# Effective spin concentration and giant Zeeman splitting: the three-site model

Three cation sites, filled at random, are enough to show how antiferromagnetic neighbours reduce the spin concentration that splits an exciton. The model is solved here in closed form and then compared with the fcc cation lattice of an alloy of the type $\mathrm{Cd}_{1-x}\mathrm{Mn}_x\mathrm{Te}$ at $x$ = 0.05, a temperature of 1.6 K and a field of 5 T.

## Premises and conventions

- Each cation site carries a magnetic ion with probability $x$, independently of the others. The ion has spin $S=5/2$ and an assumed factor $g$ = 2.
- Neighbouring ions interact through $2J\,\mathbf S_i\cdot\mathbf S_j$ with $J>0$, which is antiferromagnetic. More distant ions do not interact. We assume $J/k_B$ = 6 K.
- The field $B$ points along $+z$ and adds $g\mu_B B S_z$ for each ion, so the spins turn towards $-z$. We write $\sigma=-\langle S_z\rangle$ for the mean spin per magnetic ion and $h=g\mu_B B/k_BT$.
- The crystal consists of very many separate three-site cells. The cell comes in two forms: the **triangle**, where all three sites are neighbours, and the **chain**, where sites 1 and 3 are not.
- Electron and hole are spread evenly over all cells. Their exchange with the ions is kept to first order, with assumed exchange energies $N_0\alpha$ = 0.2 eV for the conduction band and $N_0\beta$ = −0.9 eV for the valence band.
- The carriers' own Zeeman energy is left out, and both exciton lines have the same binding energy.

The numbers below belong to this model with its assumed parameters.

## Step 1: the spin of each cluster

**Pair.** With total spin $S_T$,

$$E_{\rm pair}=J\,[S_T(S_T+1)-2S(S+1)].$$

The lowest level has $S_T=0$. A pair therefore contributes nothing.

**Closed triple (full triangle).** All three bonds are equal, so

$$E_{\rm closed}=J\,[S_T(S_T+1)-3S(S+1)].$$

Three half-odd spins cannot add up to zero. The smallest total is $S_T=1/2$, reached by coupling two ions to spin 2 or 3 and then adding the third. Compared with three free ions, the fraction left is

$$\frac{1/2}{3\cdot 5/2}=\frac1{15}.$$

**Open triple (full chain).** Couple the end ions first, to $S_{13}$:

$$E_{\rm open}=J\,[S_T(S_T+1)-S_{13}(S_{13}+1)-S(S+1)].$$

For fixed $S_{13}$ the lowest level has $S_T=|S_{13}-5/2|$. Inserting this gives an energy that falls with each step of $S_{13}$ from 0 to 5. The ground level therefore has $S_{13}=5$ and $S_T=5/2$: one ion's worth of spin out of three, a fraction $1/3$.

**How far the field leaves this intact.** A level with larger $S_T$ gains more Zeeman energy. It crosses the ground level when $g\mu_BB$ equals its extra exchange energy divided by its extra spin. That quotient is

| Cluster | Quotient | Smallest value |
|---|---|---|
| pair | $J(S_T+1)$ | $2J$ |
| closed triple | $J(S_T+3/2)$ | $3J$ |
| open triple | $J(S_T+7/2)$ | $7J$ |

The pair gives way first, at $B_1=2J/g\mu_B$ = 8.93 T. This lies above the applied field. Below $B_1$ the ground-state spins $0$, $1/2$ and $5/2$ hold at zero temperature. At finite temperature they hold in the *locked limit*, $J\to\infty$ at fixed $B$ and $T$.

## Step 2: the probability of each cluster

Pick a magnetic ion at random and ask which cluster it belongs to.

In the triangle every site has two neighbours, so

$$P_1=(1-x)^2,\qquad P_2=2x(1-x),\qquad P_{\rm closed}=x^2 .$$

In the chain the ion sits at an end with probability $2/3$ and in the middle with probability $1/3$. An end ion is single if the middle is empty. A middle ion is single if both ends are empty. Hence

$$P_1=\tfrac13(1-x)(3-x),\qquad P_2=\tfrac43x(1-x),\qquad P_{\rm open}=x^2 .$$

Each set adds up to 1, so no cluster is missing.

## Step 3: the effective concentration

Define $x_{\rm eff}$ as the concentration of free ions that would give the same saturated spin in the locked limit. Weighting each probability with its fraction from Step 1 gives

$$\boxed{\frac{x_{\rm eff}}{x}=P_1+\frac{P_{\rm open}}3+\frac{P_{\rm closed}}{15}}$$

which for the two cells becomes

$$\left.\frac{x_{\rm eff}}{x}\right|_{\rm triangle}=1-2x+\frac{16}{15}x^2,\qquad
\left.\frac{x_{\rm eff}}{x}\right|_{\rm chain}=1-\frac43x+\frac23x^2 .$$

The same polynomials follow from adding up the ground-state spins of all eight occupations of a cell and dividing by $3xS$, the mean for free ions. In the chain, the occupation with both ends filled and the middle empty then counts as two single ions.

## Step 4: temperature

A free spin $s$ in the field has the mean spin

$$m_s(h)=\left(s+\tfrac12\right)\coth\!\left[\left(s+\tfrac12\right)h\right]-\tfrac12\coth\frac h2=s\,B_s(sh),$$

where $B_s$ is the Brillouin function. Here $h$ = 4.20, which gives $m_{5/2}$ = 2.48 and $m_{1/2}$ = 0.485.

Single ions and open triples both respond as a spin $5/2$. A closed triple responds as a spin $1/2$, so it needs its own Brillouin function:

$$\sigma=\left(P_1+\frac{P_{\rm open}}3\right)m_{5/2}(h)+\frac{P_{\rm closed}}3\,m_{1/2}(h).$$

In saturation $m_{5/2}\to5/2$ and $m_{1/2}\to1/2$, and $x\sigma$ becomes $x_{\rm eff}S$.

## Step 5: the exciton splitting

An evenly spread carrier sees the average over all sites, $x\sigma$. A conduction electron with spin projection $s_z=\pm1/2$ shifts by $N_0\alpha\,x\sigma\,s_z$. The heavy-hole valence states $j_z=\pm3/2$ have $s_z=\pm1/2$ and shift by $N_0\beta\,x\sigma\,s_z$.

The two heavy-hole transitions conserve $s_z$:

- $\sigma^+$ light takes $j_z=-3/2$ to $s_z=-1/2$, with the energy $E_0-\frac12N_0(\alpha-\beta)x\sigma$.
- $\sigma^-$ light takes $j_z=+3/2$ to $s_z=+1/2$, with the energy $E_0+\frac12N_0(\alpha-\beta)x\sigma$.

$E_0$ is the exciton energy without exchange. The splitting is therefore

$$\boxed{\Delta E=E(\sigma^-)-E(\sigma^+)=N_0(\alpha-\beta)\,x\,\sigma}$$

Without closed triples, as in the chain, this is the product $N_0(\alpha-\beta)\,x_{\rm eff}\,S\,B_S(g\mu_BSB/k_BT)$. With closed triples the product form holds in saturation, and the two-function $\sigma$ of Step 4 replaces it at finite $h$.

## Step 6: the triangle at finite $J$

The triangle can also be solved without the locked limit. A multiplet of total spin $s$ has the Zeeman sum

$$\chi_s(h)=\frac{\sinh[(s+\frac12)h]}{\sinh(h/2)} .$$

Apart from constant factors, the partition functions are

$$Z_2=\sum_{s=0}^{5}e^{-Js(s+1)/k_BT}\chi_s,\qquad
Z_3=\sum_{k=0}^{7}n_k\,e^{-Jk(k+2)/k_BT}\chi_{k+1/2},$$

with $n_k=\min(2k+2,\,8-k)$. The number $n_k$ counts the ways in which three spins $5/2$ form the total $k+1/2$. The mean spin per ion is then

$$\sigma=P_1m_{5/2}+\frac{P_2}2\frac{\partial\ln Z_2}{\partial h}+\frac{P_{\rm closed}}3\frac{\partial\ln Z_3}{\partial h}.$$

A pair now has a mean total spin of 0.0355 instead of 0, because its triplet is thermally occupied. The triangle's splitting rises from 123.36 meV in the locked limit to 123.45 meV.

## Comparison with the fcc lattice

The boxed formulas do not depend on the geometry, which enters through the probabilities. On the fcc cation lattice an ion has 12 neighbours, so

$$P_1=(1-x)^{12}.$$

Two neighbouring sites share 4 neighbours. A pair is thus surrounded by $11+11-4=18$ sites that must be empty:

$$P_2=12x(1-x)^{18}.$$

For triples, put one ion at $O=(0,0,0)$ and another at $A=(1,1,0)$, in units of half the cubic lattice constant. A third ion sits at $B$, also a neighbour of $O$. Let $c$ be the number of common neighbours of $A$ and $B$, and $t$ the number of these that also neighbour $O$. Counting each surrounding site once leaves $25-c+t$ sites to be empty.

| Example of $B$ | Triple | $c$ | $t$ | Empty sites | Such pairs $A,B$ around $O$ |
|---|---|---|---|---|---|
| $(1,0,1)$ | closed | 4 | 1 | 22 | 24 |
| $(1,-1,0)$ | open | 4 | 2 | 23 | 12 |
| $(-1,0,1)$ | open | 2 | 1 | 24 | 24 |
| $(-1,-1,0)$ | open | 1 | 0 | 24 | 6 |

An ion can be the centre or either end of an open triple, which gives a factor 3. In a closed triple all corners are equivalent, and the 24 pairs already count every triangle through $O$. Hence

$$P_{\rm open}=18x^2(1-x)^{23}\,[2+5(1-x)],\qquad P_{\rm closed}=24x^2(1-x)^{22}.$$

At $x$ = 0.05, in the locked limit:

| Quantity | Triangle | Chain | fcc, clusters up to three |
|---|---|---|---|
| $P_1$ | 0.902 | 0.934 | 0.540 |
| $P_2$ | 0.0950 | 0.0633 | 0.238 |
| $P_{\rm open}$ | 0 | 0.00250 | 0.0934 |
| $P_{\rm closed}$ | 0.00250 | 0 | 0.0194 |
| Ions in larger clusters | 0 | 0 | 0.109 |
| $x_{\rm eff}/x$ | 0.903 | 0.935 | 0.573 |
| $\Delta E$ (meV) | 123 | 128 | 78.3 |

**What carries over.** To first order in $x$, triples drop out and pairs contribute zero. What remains is the chance that an ion has no magnetic neighbour:

$$\frac{x_{\rm eff}}x=1-zx+O(x^2),$$

where $z$ is the mean number of neighbouring sites. It is $2$ for the triangle, $4/3$ for the chain and $12$ for fcc. The larger $z$ explains why the fcc lattice keeps a smaller share of its spins at this composition.

**What differs.** The cells contain no cluster beyond three ions, so their sums are complete. The fcc sum stops at triples. The omitted ions can be bounded: in thermal equilibrium a cluster's mean spin along $-z$ is zero at $B=0$ and cannot fall as $B$ grows, and it cannot exceed $S$ per ion. With clusters up to three locked, the fcc splitting therefore lies between 78.3 and 93.2 meV.

The two three-site cells are compared with the fcc lattice through the share $x_{\rm eff}/x$, plotted against $x$ in the locked limit. The upper fcc curve counts every ion in a larger cluster with its full spin $S$, the lower one counts it with zero. All curves start at 1, but the fcc share falls much faster, and even its upper bound stays below both cells once $x>0$.

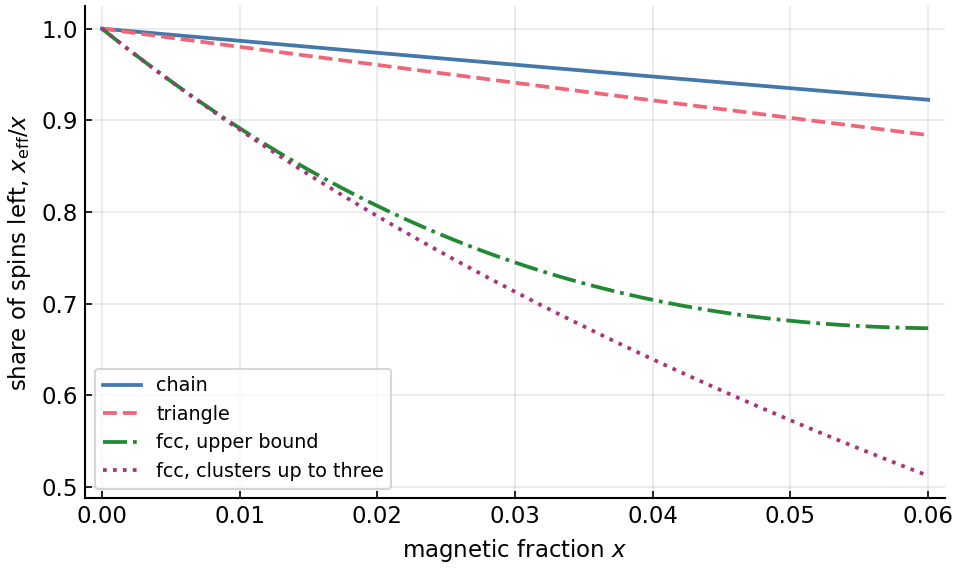

**The product form on fcc.** Using $B_{5/2}$ for the closed triples as well would raise the truncated fcc splitting by 0.0042 meV.